# Migration of a spherical melt inclusion in a temperature gradient

A melt inclusion in a compound semiconductor travels by dissolving solid on its hot side and regrowing it on its cold side. The five problems below derive its speed, show that it stays a sphere to leading order, and apply the result to an indium-rich inclusion in indium phosphide.

**Symbols**

| Symbol | Meaning |
|---|---|
| $a$ | radius of the inclusion |
| $r,\theta$ | distance from its centre, and angle from the $z$ axis |
| $G_0$ | temperature gradient far away, along $+z$, with $G_0>0$ |
| $G_i$ | temperature gradient inside the inclusion |
| $K_S, K_L$ | thermal conductivities of solid and melt |
| $C$ | phosphorus atoms per volume |
| $C_S, C_L(T)$ | value of $C$ in the solid, and in melt at equilibrium with it |
| $m=dC_L/dT$ | liquidus slope |
| $D_l$ | diffusion coefficient of phosphorus in the melt |

**Premises**

- The matrix is unbounded and holds one inclusion.
- Heat conduction is steady, and latent heat is neglected.
- Interface reactions are fast, so melt at the interface has the composition $C_L$ of the local temperature. Capillarity is neglected, so $C_L$ does not depend on curvature.
- $K_S$, $K_L$, $D_l$, $m$ and $C_S$ are constants, with $m>0$ and $C_S>C_L$.
- Phosphorus moves by Fick diffusion in the melt and does not diffuse in the solid.
- Solid and melt have the same total number of atoms per volume, $N$, and the melt does not flow.

## Problem 1: the gradient inside

Find the temperature field in and around the sphere.

**Solution.** In both phases $\nabla^2T=0$. With $T_c$ the temperature at the centre, try

$$T_{\rm in}=T_c+G_i\,r\cos\theta,\qquad T_{\rm out}=T_c+\left(G_0r+\frac{B}{r^2}\right)\cos\theta .$$

Both satisfy Laplace's equation, and $T_{\rm out}$ has the required far gradient. At $r=a$ the temperature and the normal heat flux are continuous:

$$G_i=G_0+\frac{B}{a^3},\qquad K_LG_i=K_S\left(G_0-\frac{2B}{a^3}\right).$$

The first condition gives $B/a^3=G_i-G_0$. Put into the second, it gives $K_LG_i=K_S(3G_0-2G_i)$, so

$$\boxed{G_i=\frac{3K_S}{2K_S+K_L}\,G_0}$$

All conditions are met, and by the uniqueness theorem for steady conduction this is the solution. The inner gradient is uniform. It is smaller than $G_0$ if the melt conducts better than the solid, and larger if it conducts worse.

## Problem 2: the phosphorus flux

Find the composition of the melt, treating diffusion as steady.

**Solution.** Let $C_c=C_L(T_c)$. Since the liquidus is linear, the interface composition is

$$C(a,\theta)=C_c+mG_i\,a\cos\theta .$$

Steady diffusion requires $\nabla^2C=0$ inside. The function

$$C=C_c+mG_i\,r\cos\theta$$

satisfies this equation and the boundary values, so it is the unique solution. The flux is

$$\mathbf J=-D_l\nabla C=-D_l\,mG_i\,\hat{\mathbf z}.$$

Phosphorus flows at a uniform rate from the hot side to the cold side.

## Problem 3: speed and shape

Find the normal velocity of the interface, and show that it describes a translating sphere.

**Solution.** Let $v_n$ be the interface velocity along the outward normal $\hat{\mathbf n}$. Where $v_n>0$, each unit of area dissolves solid at the rate $v_n$. This frees $C_Sv_n$ phosphorus atoms per area and time. The new melt keeps $C_Lv_n$ of them, and diffusion carries off the rest:

$$(C_S-C_L)\,v_n=-\mathbf J\cdot\hat{\mathbf n}=D_l\,mG_i\cos\theta .$$

On the cold half all signs reverse, and the same equation describes regrowth.

Write $\Delta C=C_S-C_c$. Along the interface, $C_L$ departs from $C_c$ by at most $mG_ia$. To leading order in

$$\varepsilon=\frac{mG_i\,a}{\Delta C}$$

the bracket is therefore $\Delta C$, and $v_n=v\cos\theta$ with

$$\boxed{v=\frac{D_l\,m}{\Delta C}\,\frac{3K_S}{2K_S+K_L}\,G_0}$$

A rigid body moving at $v\hat{\mathbf z}$ has the normal surface velocity $v\hat{\mathbf z}\cdot\hat{\mathbf n}=v\cos\theta$. This is the velocity found at every point, so the sphere translates unchanged towards the hot side. The radius has dropped out of $v$.

The definition of $\varepsilon$ also gives $\varepsilon=va/D_l$. The same small number thus compares the migration speed with the diffusion speed $D_l/a$.

## Problem 4: how far the sphere stays a sphere

Find the first correction to $v_n$, and the change of shape and volume along a path $s$.

**Solution.** Two terms of relative order $\varepsilon$ were dropped.

*Varying concentration step.* The bracket in the balance is really $\Delta C(1-\varepsilon\cos\theta)$. Expanding its inverse adds $v\varepsilon\cos^2\theta$ to $v_n$.

*Unsteady diffusion.* The centre moves into hotter material, so $C_c$ rises at the rate $mG_0v$. At a fixed point in the melt, the field of Problem 2 then changes at the rate $m(G_0-G_i)v$. The correction $c_1$ to this field obeys

$$D_l\nabla^2c_1=m(G_0-G_i)v,\qquad c_1(a)=0,$$

with the regular solution

$$c_1=\frac{m(G_0-G_i)v}{6D_l}\,(r^2-a^2).$$

Its slope at the interface adds $m(G_0-G_i)va/(3\Delta C)$ to $v_n$.

Together, the departure from pure translation is

$$u(\theta)=v\varepsilon\left[\cos^2\theta+\frac13\left(\frac{G_0}{G_i}-1\right)\right].$$

Its magnitude is largest at the two poles. Held at this initial rate for the time $s/v$, each pole moves outward relative to the translating sphere by $\delta a$, where

$$\frac{\delta a}{a}=\frac{m\,s}{\Delta C}\,\frac{2G_i+G_0}{3}.$$

The result of Problem 3 therefore requires both $\varepsilon\ll1$ and $\delta a/a\ll1$. The second condition limits the path, whatever the radius.

*Check by volume.* Integrating $u$ over the surface gives a relative growth rate

$$\frac1V\frac{dV}{dt}=\frac{mG_0v}{\Delta C}.$$

Conservation of phosphorus gives the same. The melt holds $C_cV$ atoms, because the linear profile averages to its centre value, and growth supplies $C_S\,dV/dt$. Hence $d(C_cV)/dt=C_S\,dV/dt$, or $\Delta C\,dV/dt=V\,dC_c/dt=VmG_0v$.

## Problem 5: an indium-rich inclusion in indium phosphide

An inclusion of radius 20 µm sits in a far gradient of 20 K/cm. Find its speed and the time it needs to travel 100 µm. Use a model inclusion with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $K_S$ | 20 W/(m K) |
| $K_L$ | 40 W/(m K) |
| $D_l$ | 5 × 10⁻⁵ cm²/s |
| phosphorus atomic fraction $x_c$ of the melt at $T_c$ | 0.02 |
| slope $x'=dx/dT$ of the liquidus | 2 × 10⁻⁴ K⁻¹ |

**Solution.** In stoichiometric InP half the atoms are phosphorus, so $C_S=N/2$. In the melt $C_c=Nx_c$ and $m=Nx'$. The atom density cancels:

$$\frac{m}{\Delta C}=\frac{x'}{\tfrac12-x_c},\qquad v=\frac{D_l\,x'}{\tfrac12-x_c}\,G_i .$$

1. **Inner gradient.** Problem 1 gives $G_i=$ 15 K/cm, which is 0.750 times the far gradient. The melt of this model conducts better than the solid, so the inclusion moves more slowly than the far gradient alone would suggest.
2. **Speed.** The inclusion moves towards the hot side at $v=$ 3.12 nm/s.
3. **Time.** The path takes $s/v=$ 32000 s.
4. **Validity.** Problem 4 gives $\varepsilon=$ 1.25 × 10⁻⁵ and $\delta a/a=$ 6.94 × 10⁻⁵. Both lie below a chosen tolerance of 0.001, so within the premises the inclusion arrives as a sphere of unchanged size to that tolerance.

Behind it lies a column of regrown InP with the radius of the inclusion. These values belong to the model, since they rest on the assumed parameters. For other parameters, $v$ scales in proportion to $D_l$, $x'$ and $G_0$.

Step 1, the inner gradient, makes the speed depend on the conductivity of the melt as well, and the plot shows $v$ against $K_L$ for $K_S=$ 20 W/(m K), $G_0=$ 20 K/cm, $D_l=$ 5 × 10⁻⁵ cm²/s, $x_c=$ 0.02 and $x'=$ 2 × 10⁻⁴ K⁻¹. The speed falls steadily as $K_L$ rises, and it crosses the value for an undisturbed gradient where $K_L=K_S$. The model melt lies to the right of this crossing, on the slower side.

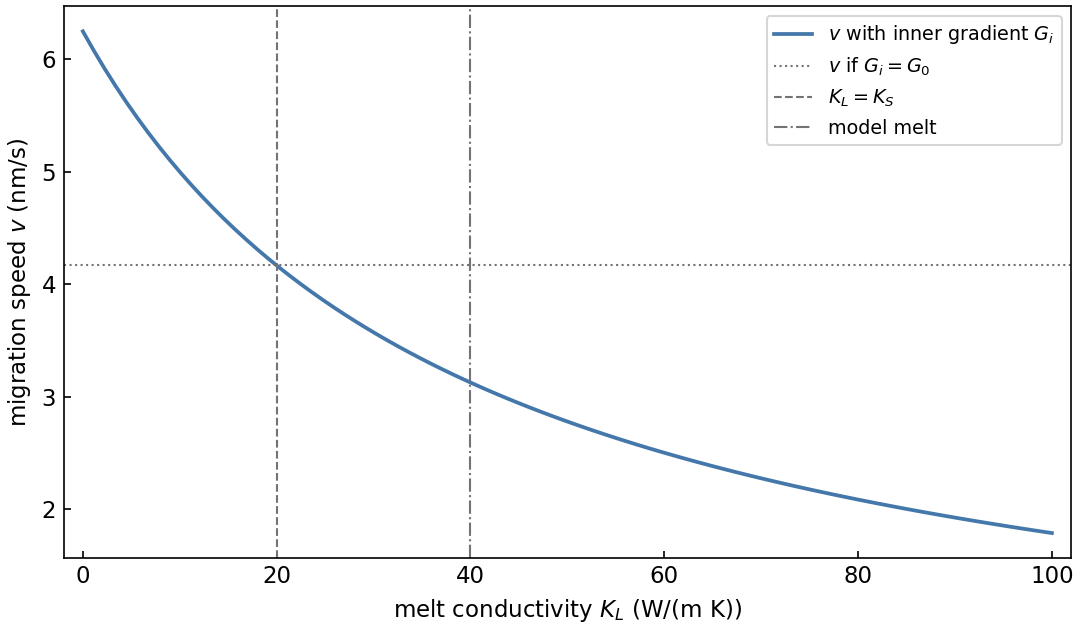

